## Shift of the d-band centre with coordination and strain

**Conventions.** Energies are one-electron energies, and states are filled up to the Fermi level $E_F$ with step occupation (zero electronic temperature). The centre $\varepsilon_d$ is the mean energy of the d states on one atom. The filling $f$, with $0<f<1$, is the occupied fraction of these states, counted over five orbitals and two spins. Tensile strain is positive. The quantity sought is

$$D=\varepsilon_d-E_F ,$$

which is negative when the centre lies below the Fermi level.

### Problem 1. Centre and width of a rectangular band

The d states of an atom are spread evenly over an energy range of width $W$ centred on $\varepsilon_d$. Find $D$ for filling $f$, and find the second moment $\mu_2$ of the band about its centre.

**Solution.** The density of states, normalized to one, is $1/W$ between $\varepsilon_d-W/2$ and $\varepsilon_d+W/2$. The filling is therefore

$$f=\int_{\varepsilon_d-W/2}^{E_F}\frac{dE}{W}=\frac{E_F-\varepsilon_d}{W}+\frac12 .$$

Solving for the centre gives

$$D=-\left(f-\tfrac12\right)W .$$

The second moment is

$$\mu_2=\int_{\varepsilon_d-W/2}^{\varepsilon_d+W/2}\frac{(E-\varepsilon_d)^2}{W}\,dE=\frac{W^2}{12}.$$

The first relation turns a change of width at fixed $f$ into a shift of the centre. The second lets the width be found from the bonds of the atom.

### Problem 2. The width from the neighbours

Describe the d electrons by a tight-binding Hamiltonian $H$ in an orthogonal basis. The five orbitals of atom $i$ share the on-site energy $\varepsilon_d$, and hopping connects nearest neighbours. Along a bond of length $r$ the two-centre integrals are $V_\sigma$ (once), $V_\pi$ (twice) and $V_\delta$ (twice), and each varies as $r^{-5}$. Find $W$ for a rectangular band with the same centre and second moment as the local density of states.

**Solution.** The second moment, averaged over the five orbitals of atom $i$, is

$$\mu_2=\tfrac15\,\mathrm{tr}\left[(H-\varepsilon_d)^2\right]_{ii}=\tfrac15\sum_j \mathrm{tr}\,(H_{ij}H_{ji}),$$

where $H_{ij}$ is the $5\times5$ block between atoms $i$ and $j$. The term $j=i$ vanishes because $H_{ii}=\varepsilon_d$ times the unit matrix. The on-site energies of the neighbours do not enter.

With the orbital axis along the bond, $H_{ij}$ is diagonal with entries $V_\sigma,V_\pi,V_\pi,V_\delta,V_\delta$. Rotating the orbitals to common axes leaves the trace unchanged, so each neighbour contributes

$$h^2(r)=\tfrac15\left(V_\sigma^2+2V_\pi^2+2V_\delta^2\right),\qquad h(r)=h_0\left(\frac{r_0}{r}\right)^5 .$$

Setting $W^2/12=\sum_j h^2(r_j)$ gives

$$W=\sqrt{12}\,h_0\sqrt{Z_{\rm eff}},\qquad Z_{\rm eff}=\sum_j\left(\frac{r_0}{r_j}\right)^{10}.$$

For $Z$ neighbours at one distance $r$ this becomes $W=\sqrt{12Z}\,h_0(r_0/r)^5$. The width is proportional to $\sqrt Z$ and to $r^{-5}$.

### Problem 3. The shift at fixed filling

An atom with $Z_0$ neighbours at distance $r_0$ has bandwidth $W_0$. Its neighbours are changed to $Z$ at distance $r$, while $f$ stays fixed. Find $D$ and the direction of its shift.

**Solution.** Problems 1 and 2 combine to

$$D=-\left(f-\tfrac12\right)W_0\sqrt{\frac{Z}{Z_0}}\left(\frac{r_0}{r}\right)^5 .$$

Treating $Z$ as continuous, small changes obey

$$dD=D\left(\frac{dZ}{2Z}-5\,\frac{dr}{r}\right).$$

Fewer neighbours or longer bonds make the bracket negative, so $dD$ has the sign opposite to $D$:

- For $f>1/2$, $D$ is negative and the centre rises toward $E_F$.
- For $f<1/2$, $D$ is positive and the centre falls toward $E_F$.
- For $f=1/2$, $D=0$ and the centre stays at $E_F$.

The factor multiplying $-(f-\tfrac12)$ is positive, so the centre does not cross $E_F$ at fixed filling.

The local band changes width, and its centre shifts relative to $E_F$ to keep $f$ fixed. For $f\neq1/2$, if the band narrowed about a fixed centre with $E_F$ also fixed, its filling would change. The on-site energy moves by the amount that restores $f$.

### Problem 4. Bonds in a stretched (111) film

A cubic film with a free (111) surface is held at in-plane strain $e$, equal in all in-plane directions. Find the normal strain $e_\perp$ from linear elasticity. Then find the nearest-neighbour distances of an fcc film that deforms homogeneously.

**Solution.** Let $\mathbf n=(1,1,1)/\sqrt3$ be the surface normal. In the cubic axes the strain tensor has components

$$\epsilon_{xx}=\epsilon_{yy}=\epsilon_{zz}=\frac{2e+e_\perp}{3},\qquad \epsilon_{xy}=\epsilon_{yz}=\epsilon_{zx}=\frac{e_\perp-e}{3}.$$

The stresses are $\sigma_{xx}=(C_{11}+2C_{12})\,\epsilon_{xx}$ and $\sigma_{xy}=2C_{44}\,\epsilon_{xy}$, and likewise for the other axes. The traction on the surface is parallel to $\mathbf n$ and has magnitude $\sigma_{xx}+2\sigma_{xy}$. Setting it to zero gives

$$(C_{11}+2C_{12})(2e+e_\perp)+4C_{44}(e_\perp-e)=0,$$

$$e_\perp=-\kappa e,\qquad \kappa=\frac{2(C_{11}+2C_{12}-2C_{44})}{C_{11}+2C_{12}+4C_{44}} .$$

An interior atom has six neighbours in its own (111) plane, three in the plane above and three in the plane below. Before straining, a bond between planes has in-plane component $r_0/\sqrt3$ and normal component $r_0\sqrt{2/3}$. The strained lengths are therefore

$$r_\parallel=r_0(1+e),\qquad r_\times=r_0\sqrt{\tfrac13(1+e)^2+\tfrac23(1+e_\perp)^2}.$$

A surface atom lacks the three neighbours above, so

$$Z_{\rm eff}^{\rm surf}=6\left(\frac{r_0}{r_\parallel}\right)^{10}+3\left(\frac{r_0}{r_\times}\right)^{10},$$

and for an interior atom the factor 3 becomes 6.

To first order in $e$, the mean bond strain at a surface atom is

$$\bar e=\frac19\left[6e+3\left(\frac e3+\frac{2e_\perp}{3}\right)\right]=\frac{7-2\kappa}{9}\,e .$$

The first-order shift is then $\delta D=-5\bar e\,D$, with $D$ taken at the unstrained surface.

### Problem 5. A Pd film stretched on Au(111)

A Pd film at least three layers thick is held on Au(111) at an assumed in-plane strain of 4 %, measured from unstrained Pd. Model its d states by rectangular bands with an assumed filling $f=$ 0.9 on every atom and an assumed width $W_0=$ 5 eV for an unstrained interior atom. Apart from the elastic strain, the layers do not relax. Find $D$ for interior atoms and for atoms of the outer surface, before and after stretching.

**Solution.** The compiled room-temperature elastic constants of bulk Pd (Blaschke) are $C_{11}=$ 227.1 GPa, $C_{12}=$ 176.04 GPa and $C_{44}=$ 71.73 GPa. Used for the film, they give $\kappa=$ 1.01 and a normal strain of −4.02 %.

The in-plane bonds lengthen by the imposed strain. The bonds between planes change by −1.28 %, so they shorten. The two sets of bonds act on the width in opposite directions, and the sum in $Z_{\rm eff}$ decides the outcome.

The considered atoms have Pd nearest neighbours throughout, so Au enters through the imposed strain. With $Z_0=12$,

$$W=W_0\sqrt{\frac{Z_{\rm eff}}{12}},\qquad D=-\left(f-\tfrac12\right)W .$$

| Atom | $Z_{\rm eff}$ | $W$ (eV) | $D$ (eV) |
|---|---|---|---|
| Interior, unstrained | 12 | 5 | −2 |
| Interior, stretched | 10.9 | 4.76 | −1.90 |
| Surface, unstrained | 9 | 4.33 | −1.73 |
| Surface, stretched | 7.46 | 3.94 | −1.58 |

The shift separates into two steps:

1. Going from 12 to 9 neighbours without strain raises the centre by 0.268 eV.
2. Stretching the surface layer raises it by a further 0.155 eV.

Both steps move the centre toward $E_F$, as required for $f>1/2$. The lengthening of the six in-plane bonds outweighs the shortening of the three bonds to the layer below.

The first-order formula of Problem 4 gives 0.192 eV for the second step. This exceeds the value from the full sum, so the higher-order terms together reduce the shift at this strain.

How does the centre move as the in-plane strain grows, and how closely does the first-order formula follow it? The plot shows $D$ against $e$ for surface and interior atoms, with $f=$ 0.9, $W_0=$ 5 eV and the elastic constants of Pd held fixed. Both full-sum curves rise toward $E_F$, the surface curve more steeply, and the first-order line leaves the surface curve gradually and runs above it.

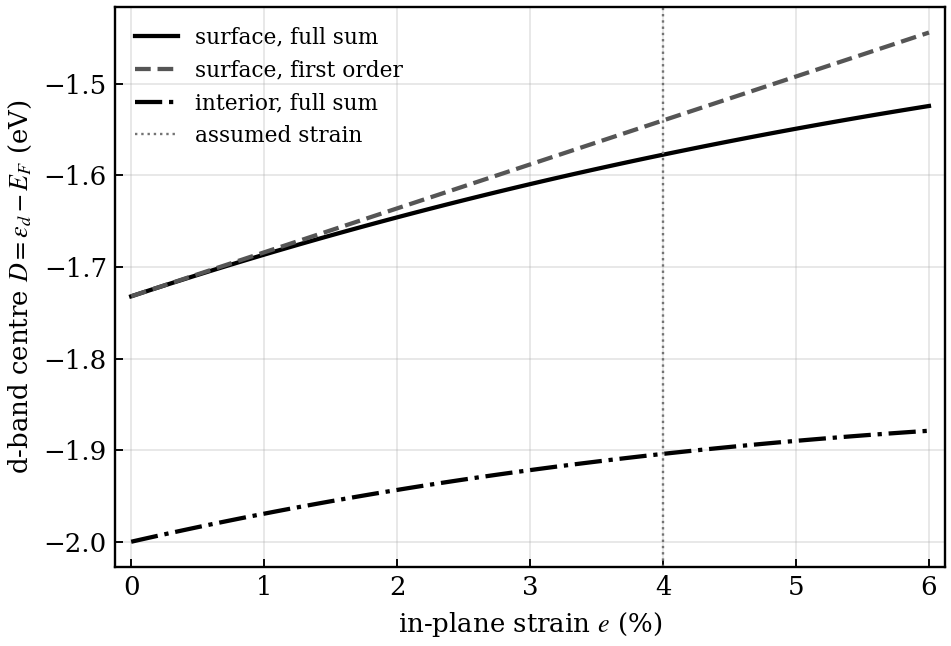

These energies belong to the model with the assumed $e$, $f$ and $W_0$. Replacing $f$ by $1-f$ at the same widths reverses the sign of every $D$. In a model film with that lower filling, the same loss of neighbours and the same stretching lower the centre toward $E_F$ by the same amounts.